## Can a three-state model give the exact Landau levels of a Rashba electron layer?

**Question**

I am modelling an InN electron layer with strong Rashba coupling in a perpendicular field of 8 T. The parameters of my model layer are assumed: an effective mass $m^*$ of 0.07 $m_e$, a $g$-factor of 2 and a Rashba coefficient $\alpha$ of 50 meV nm. I want to understand the spectrum

$$E_0=D,\qquad E_{N,\pm}=N\hbar\omega_c\pm\sqrt{D^2+\frac{2\alpha^2N}{l_B^2}}\quad(N\ge1),\tag{1}$$

where $\omega_c=eB/m^*$, $l_B^2=\hbar/(eB)$ and $D=(\hbar\omega_c-g\mu_BB)/2$.

I diagonalised the Hamiltonian in four states, the two lowest Landau orbitals with both spins. Three eigenvalues agree with (1), but the fourth, 20.309 meV, does not. What is the smallest basis that shows (1) exactly? Why does $E_0$ have no partner, and where does my fourth eigenvalue come from?

**Answer**

Three states suffice: $|0,\downarrow\rangle$, $|0,\uparrow\rangle$ and $|1,\downarrow\rangle$. The Hamiltonian maps their span into itself, so the eigenvalues of the $3\times3$ matrix are eigenvalues of the full problem. Showing both the single level and one $\pm$ pair takes three eigenvalues, so no smaller basis will do.

### Premises and conventions

Take non-interacting electrons of charge $-e$ in one parabolic, isotropic subband of an infinite layer without disorder. The field is $B\hat z$ with $B>0$, and $m^*$, $g$ and $\alpha>0$ are constants. With the kinetic momentum $\boldsymbol\pi=\mathbf p+e\mathbf A$, the Pauli matrices $\sigma_i$ and $\mu_B=e\hbar/(2m_e)$,

$$H=\frac{\pi_x^2+\pi_y^2}{2m^*}+\frac{\alpha}{\hbar}(\sigma_x\pi_y-\sigma_y\pi_x)+\frac12g\mu_BB\,\sigma_z .$$

The arrow $\uparrow$ means $\sigma_z=+1$, which the Zeeman term raises when $g>0$.

Since $[\pi_x,\pi_y]=-i\hbar eB$, the operator

$$a=\frac{l_B}{\sqrt2\,\hbar}(\pi_x-i\pi_y)$$

obeys $[a,a^\dagger]=1$, and the kinetic energy is $\hbar\omega_c(a^\dagger a+\tfrac12)$. Its eigenstates are the Landau orbitals $|n\rangle$, with $a|n\rangle=\sqrt n\,|n-1\rangle$. The guiding centre commutes with $\boldsymbol\pi$ and drops out of $H$. Each eigenvalue below therefore stands for $eB/(2\pi\hbar)$ states per unit area.

The upper right element of $\sigma_x\pi_y-\sigma_y\pi_x$ is $\pi_y+i\pi_x=i\sqrt2\,\hbar a/l_B$. In the spin basis $(\uparrow,\downarrow)$ this gives

$$H=\begin{pmatrix}\hbar\omega_c(a^\dagger a+1)-D& i\gamma a\\ -i\gamma a^\dagger&\hbar\omega_c\,a^\dagger a+D\end{pmatrix},\qquad \gamma=\frac{\sqrt2\,\alpha}{l_B}.\tag{2}$$

The Rashba term turns $\downarrow$ into $\uparrow$ while removing one orbital quantum, and turns $\uparrow$ into $\downarrow$ while adding one.

### The three-state model

Apply (2) to the three states:

$$\begin{aligned}H|0,\downarrow\rangle&=D\,|0,\downarrow\rangle,\\ H|0,\uparrow\rangle&=(\hbar\omega_c-D)\,|0,\uparrow\rangle-i\gamma\,|1,\downarrow\rangle,\\ H|1,\downarrow\rangle&=(\hbar\omega_c+D)\,|1,\downarrow\rangle+i\gamma\,|0,\uparrow\rangle.\end{aligned}$$

No further state appears on the right, whatever the size of $\gamma$. In this order of states the matrix is

$$H_3=\begin{pmatrix}D&0&0\\0&\hbar\omega_c-D&i\gamma\\0&-i\gamma&\hbar\omega_c+D\end{pmatrix},$$

and

$$\det(H_3-E)=(D-E)\left[(\hbar\omega_c-E)^2-D^2-\gamma^2\right].$$

Write $\Omega_N=\sqrt{D^2+N\gamma^2}$. The roots are

$$E_0=D,\qquad E_{1,\pm}=\hbar\omega_c\pm\Omega_1 ,$$

which is (1) for $N=0$ and $N=1$.

The level $E_0$ has no partner because $a|0\rangle=0$: flipping the spin of $|0,\downarrow\rangle$ would require an orbital below the lowest. Its energy is thus independent of $\alpha$. It equals $D$ with its sign, and since

$$D=\frac{\hbar\omega_c}{2}\left(1-\frac{g\,m^*}{2m_e}\right),$$

it is positive when $g\,m^*/m_e<2$.

For the pair, define an angle by $\cos\theta=D/\Omega_1$ and $\sin\theta=\gamma/\Omega_1$. The eigenstates are

$$\begin{aligned}|1,-\rangle&=\cos\tfrac\theta2\,|0,\uparrow\rangle+i\sin\tfrac\theta2\,|1,\downarrow\rangle,\\ |1,+\rangle&=i\sin\tfrac\theta2\,|0,\uparrow\rangle+\cos\tfrac\theta2\,|1,\downarrow\rangle,\end{aligned}$$

so their spin polarisations are $\langle\sigma_z\rangle_\pm=\mp D/\Omega_1$.

### Numbers for your model layer

The assumed parameters give these scales at 8 T:

| Quantity | Value |
|---|---|
| $l_B$ | 9.07 nm |
| $eB/(2\pi\hbar)$ | 1.93 × 10¹¹ cm$^{-2}$ |
| $\hbar\omega_c$ | 13.231 meV |
| $g\mu_BB$ | 0.926 meV |
| $D$ | 6.152 meV |
| $\gamma$ | 7.796 meV |
| $\Omega_1$ | 9.931 meV |

The coupling is strong in the sense that $\gamma>D$. The state $|1,-\rangle$ has a weight of 0.190 in $|1,\downarrow\rangle$ and a spin polarisation of 0.620.

The three states also show a level crossing. For $g>0$ and $D>0$, the level $E_{1,-}$ starts at $\hbar\omega_c-D$ as $\alpha\to0$, which is $g\mu_BB$ above $E_0$. It falls as $\alpha$ grows and meets $E_0$ when $\Omega_1=\hbar\omega_c-D$. Squaring gives $\gamma^2=\hbar\omega_c\,g\mu_BB$, and with $\gamma^2=2m^*\alpha^2\omega_c/\hbar$ the crossing lies at

$$\alpha_c=\hbar\sqrt{\frac{g\mu_BB}{2m^*}} .$$

Here $\alpha_c$ is 22.5 meV nm. Your $\alpha$ is larger, so the order is reversed: $E_{1,-}$ lies 2.85 meV below $E_0$.

### Comparison with the general statement

The three states close under $H$ because the operator

$$\hat N=a^\dagger a+\tfrac12(1+\sigma_z)$$

commutes with (2): each Rashba spin flip changes its two terms by opposite amounts. The eigenvalue $N=0$ belongs to the single state $|0,\downarrow\rangle$. Each $N\ge1$ belongs to the two states $|N-1,\uparrow\rangle$ and $|N,\downarrow\rangle$, in which

$$H_N=\begin{pmatrix}N\hbar\omega_c-D&i\gamma\sqrt N\\-i\gamma\sqrt N&N\hbar\omega_c+D\end{pmatrix}.\tag{3}$$

This is the pair block of the three-state model with its centre moved to $N\hbar\omega_c$ and $\gamma$ replaced by $\gamma\sqrt N$. Its eigenvalues are $N\hbar\omega_c\pm\Omega_N$. Every state $|n,\uparrow\rangle$ or $|n,\downarrow\rangle$ belongs to one of these sectors, so (1) is the complete spectrum under the premises above.

The table compares (1) with numerical diagonalisations in three bases: the three states, your four states, and the 24 states with $n=0,\dots,11$ and both spins. For the last basis it lists the seven lowest eigenvalues. Energies are in meV.

| Level | Formula (1) | 3 states | 4 states | 24 states |
|---|---|---|---|---|
| $E_{1,-}$ | 3.300 | 3.300 | 3.300 | 3.300 |
| $E_0$ | 6.152 | 6.152 | 6.152 | 6.152 |
| $E_{2,-}$ | 13.836 | – | – | 13.836 |
| spurious | – | – | 20.309 | – |
| $E_{1,+}$ | 23.161 | 23.161 | 23.161 | 23.161 |
| $E_{3,-}$ | 24.854 | – | – | 24.854 |
| $E_{4,-}$ | 36.161 | – | – | 36.161 |
| $E_{2,+}$ | 39.086 | – | – | 39.086 |

The upper branch of (1) rises with $N$. The step along the lower branch is

$$E_{N+1,-}-E_{N,-}=\hbar\omega_c-\frac{\gamma^2}{\Omega_N+\Omega_{N+1}} .$$

It grows with $N$ and, for your parameters, is already positive at $N=1$, so this branch rises too. Hence $E_{1,-}$ is the ground level of the model layer. The three-state model contains the lowest, second and fourth levels; the third is $E_{2,-}$, which the coupling has pushed below $E_{1,+}$.

### Your fourth eigenvalue

Your basis adds $|1,\uparrow\rangle$ to the three states. It belongs to the sector $N=2$, and its partner $|2,\downarrow\rangle$ is missing. The truncation cuts block (3) down to its upper left entry,

$$2\hbar\omega_c-D=\tfrac32\hbar\omega_c+\tfrac12g\mu_BB ,$$

which is your 20.309 meV. This value lies between the consecutive levels $E_{2,-}$ and $E_{1,+}$, so it is not in the spectrum. Restoring $|2,\downarrow\rangle$ lowers it by $\Omega_2-D$, or 6.473 meV, to $E_{2,-}$ and adds $E_{2,+}$.

The spurious eigenvalue stays flat as $\alpha$ grows, while the true level $E_{2,-}$, with which it coincides at $\alpha=0$, bends down and passes below $E_{1,+}$. The plot shows these three energies together with $E_0$ and $E_{1,-}$ against $\alpha$, at a fixed field of 8 T, an effective mass of 0.07 $m_e$ and a $g$-factor of 2. The two lowest curves cross at $\alpha_c$, which is 22.5 meV nm, well below your value of 50 meV nm.

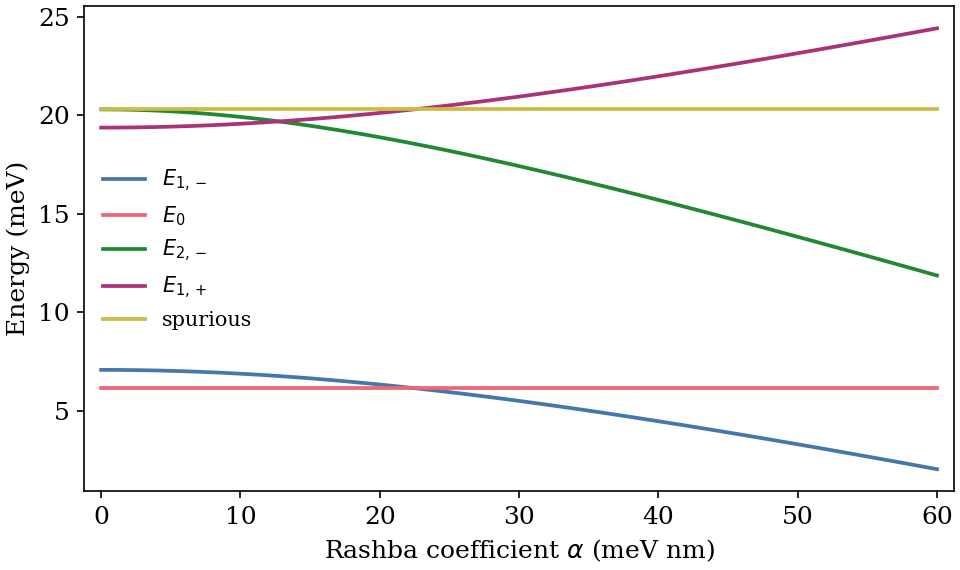

To avoid the spurious level, truncate in $N$: keep spin-down orbitals up to $n=M$ and spin-up orbitals up to $n=M-1$. These $2M+1$ states form complete sectors and reproduce (1) for all $N\le M$. The three-state model is the case $M=1$.